# Gas friction and the temperature of a levitated rotor

A levitated rotor touches nothing, so it exchanges heat through gas and radiation. Gas friction heats it, while the same gas carries heat away. This page infers two model parameters from rotor temperatures: the number of internal degrees of freedom of the gas molecule and the effective emissivity of the rotor.

## Problem

Nitrogen, with molecular mass $m$ = 28.0 amu, surrounds a drum-shaped rotor whose curved surface moves at $U$ = 300 m/s. The stationary walls are at $T_s$ = 300 K. The readings below were made up for this exercise and rounded as data are.

| Reading | Pressure $p$ (Pa) | Rotor temperature $T_r$ (K) |
|---|---|---|
| 1 | 5.0 | 343.6 |
| 2 | 0.50 | 321.5 |
| 3 | 1.50 | 334.2 |

The standard uncertainties are 0.3 K for each rotor temperature, 2 % for each pressure and 1 m/s for the speed. Temperature and pressure errors are independent; the speed error is common to all readings. $T_s$ and $m$ are treated as free of error.

Use readings 1 and 2 to find the parameters, and keep reading 3 as a check.

## Premises

- Molecules cross from wall to rotor without colliding with each other. They arrive with a Maxwell distribution at $T_s$, at rest relative to the walls.
- Molecules leaving the rotor are fully accommodated: in the frame of the moving surface they have the distribution of a gas at $T_r$.
- The rotor has one temperature and is in a steady state. The drive holds its speed without heating it, and all exchange takes place at the convex curved surface.
- Each molecule has mean internal energy $\zeta kT/2$, with constant $\zeta$.
- The net radiative loss per area is $\varepsilon\sigma(T_r^4-T_s^4)$, with constant effective emissivity $\varepsilon$.

The pressure $p$ is that of a gas at $T_s$ with the actual arrival flux, so the number arriving per area and time is

$$\Gamma=\frac{p}{\sqrt{2\pi m kT_s}} .$$

## The gas-only ceiling

Work in the frame that moves with a surface element. Faster molecules arrive more often, so the mean energy of the normal motion is $kT_s$ per arriving molecule. The two tangential motions contribute $kT_s/2$ each. The shift of one tangential velocity by $U$ adds $mU^2/2$, because the cross term averages to zero. The arriving energy per molecule is therefore

$$\left(2+\frac{\zeta}{2}\right)kT_s+\frac{mU^2}{2}.$$

The departing energy is $(2+\zeta/2)kT_r$. Without radiation the two are equal. With $a=4+\zeta$ this gives

$$T_r-T_s=\frac{mU^2}{a\,k}=\frac{\gamma-1}{\gamma+1}\,\frac{mU^2}{k},\qquad \gamma=\frac{5+\zeta}{3+\zeta}.$$

Here $\gamma$ is the ratio of heat capacities. The flux $\Gamma$ multiplies both heating and cooling, so it cancels, and the pressure cancels with it.

## Adding radiation

Define the temperature rise $\theta=T_r-T_s$ and two more quantities with the unit kelvin:

$$\Theta=\frac{mU^2}{k},\qquad q=\frac{2\sigma(T_r^4-T_s^4)}{k\Gamma}.$$

Dividing the energy balance per area by $k\Gamma/2$ gives

$$a\theta+\varepsilon q=\Theta .$$

For $\varepsilon>0$ the left side grows with $\theta$. It is zero at $\theta=0$ and exceeds $\Theta$ at $\theta=\Theta/a$. The solution therefore lies between these points: radiation lowers the rotor temperature below the gas-only ceiling.

## Solving for the parameters

Every $\theta_i$ and $q_i$ follows from the data, so readings 1 and 2 give two linear equations for $a$ and $\varepsilon$:

$$a=\frac{\Theta(q_2-q_1)}{D},\qquad \varepsilon=\frac{\Theta(\theta_1-\theta_2)}{D},\qquad D=\theta_1q_2-\theta_2q_1 .$$

The data give $\Theta$ = 303.1 K, $q_1$ = 333.6 K and $q_2$ = 1477 K. Hence

- $a$ = 6.06, so $\zeta$ = 2.06;
- $\varepsilon$ = 0.117.

If you leave out radiation and use reading 1 alone, you get $\zeta=\Theta/\theta_1-4$ = 2.95. The missing heat loss is then mistaken for extra internal degrees of freedom.

## How the errors carry through

Work to first order. A temperature error changes both $\theta_i$ and $q_i$, so define

$$w_i=a+\varepsilon\frac{8\sigma T_{r,i}^3}{k\Gamma_i}.$$

A relative pressure error $\delta p_i/p_i$ changes $q_i$ by $-q_i\,\delta p_i/p_i$. Differentiating the balance at fixed $U$ gives

$$\theta_i\,\delta a+q_i\,\delta\varepsilon=-w_i\,\delta T_{r,i}+\varepsilon q_i\frac{\delta p_i}{p_i}.$$

Solve this pair for $i=1,2$:

$$\delta a=\frac{-q_2w_1\delta T_{r,1}+q_1w_2\delta T_{r,2}}{D}+\frac{\varepsilon q_1q_2}{D}\left(\frac{\delta p_1}{p_1}-\frac{\delta p_2}{p_2}\right),$$

$$\delta\varepsilon=\frac{\theta_2w_1\delta T_{r,1}-\theta_1w_2\delta T_{r,2}}{D}+\frac{\varepsilon}{D}\left(\theta_1q_2\frac{\delta p_2}{p_2}-\theta_2q_1\frac{\delta p_1}{p_1}\right).$$

Both parameters are proportional to $\Theta$, so a speed error adds $2a\,\delta U/U$ to $\delta a$ and $2\varepsilon\,\delta U/U$ to $\delta\varepsilon$. Inserting the standard uncertainties one at a time gives these magnitudes:

| Source | Contribution to $u(a)$ | Contribution to $u(\varepsilon)$ |
|---|---|---|
| $T_{r,1}$ | 0.055 | 0.0008 |
| $T_{r,2}$ | 0.026 | 0.0034 |
| $p_1$ | 0.020 | 0.0003 |
| $p_2$ | 0.020 | 0.0026 |
| $U$ | 0.040 | 0.0008 |
| Root of summed squares | 0.079 | 0.0045 |

The high-pressure temperature contributes most to $u(a)$, and the low-pressure temperature contributes most to $u(\varepsilon)$.

The formulas also show what a common pressure scale error does. If $\delta p_1/p_1=\delta p_2/p_2$, the pressure terms in $\delta a$ cancel, while $\varepsilon$ changes by the same relative amount as the pressures.

## Result and check

Since $\zeta=a-4$, its uncertainty is $u(a)$. From $\gamma=(a+1)/(a-1)$ follows $u(\gamma)=2u(a)/(a-1)^2$. The inferred values are

- $\zeta$ = 2.06 ± 0.08;
- $\gamma$ = 1.396 ± 0.006;
- $\varepsilon$ = 0.117 ± 0.004.

By equipartition, a rigid linear molecule with classical rotation has $\zeta=2$ and $\gamma=7/5$. The inferred $\zeta$ agrees with this within its standard uncertainty.

The gas-only ceiling on the temperature rise is

$$\theta_\infty=\frac{\Theta}{a}=\frac{D}{q_2-q_1}.$$

The speed has dropped out of the last form, so only temperature and pressure errors enter. The result is $\theta_\infty$ = 50.1 K ± 0.6 K. The rigid-molecule value, $mU^2/(6k)$ = 50.5 K, lies within this interval.

For the check, insert the inferred $a$ and $\varepsilon$ into the balance at 1.50 Pa and solve for $T_r$. The prediction is 334.0 K, against a reading of 334.2 K. The difference is smaller than the standard uncertainty of that reading, so the third point supports the two-parameter model.

The three readings are compared here with the rotor temperature that the balance gives as a function of pressure, with $U$ = 300 m/s, $T_s$ = 300 K and the inferred $a$ and $\varepsilon$ held fixed. The curve passes through readings 1 and 2, which determined the parameters, and close to reading 3, which did not. With rising pressure it climbs toward the gas-only ceiling at $T_s+\theta_\infty$ = 350.1 K.

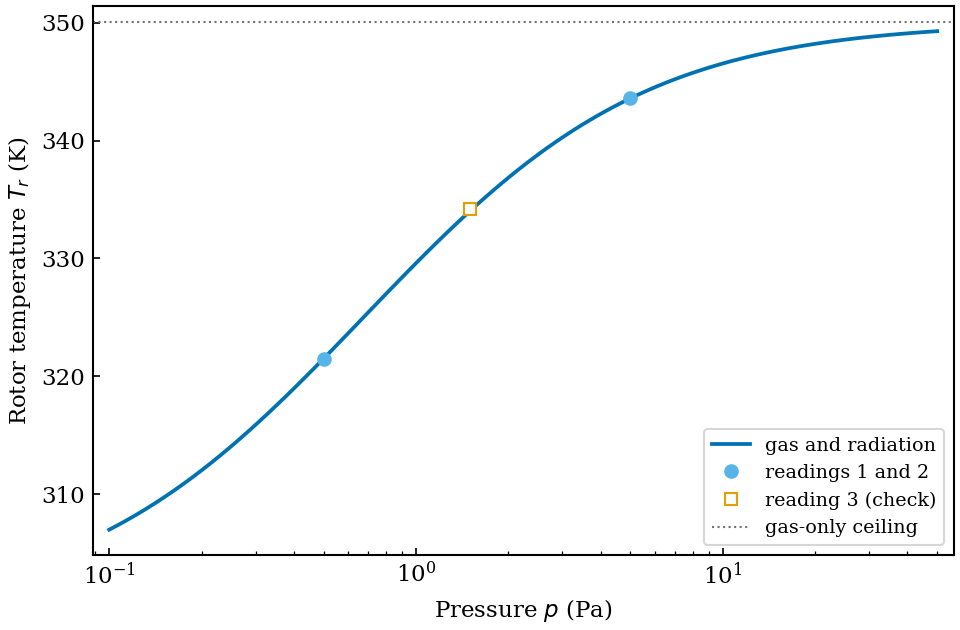

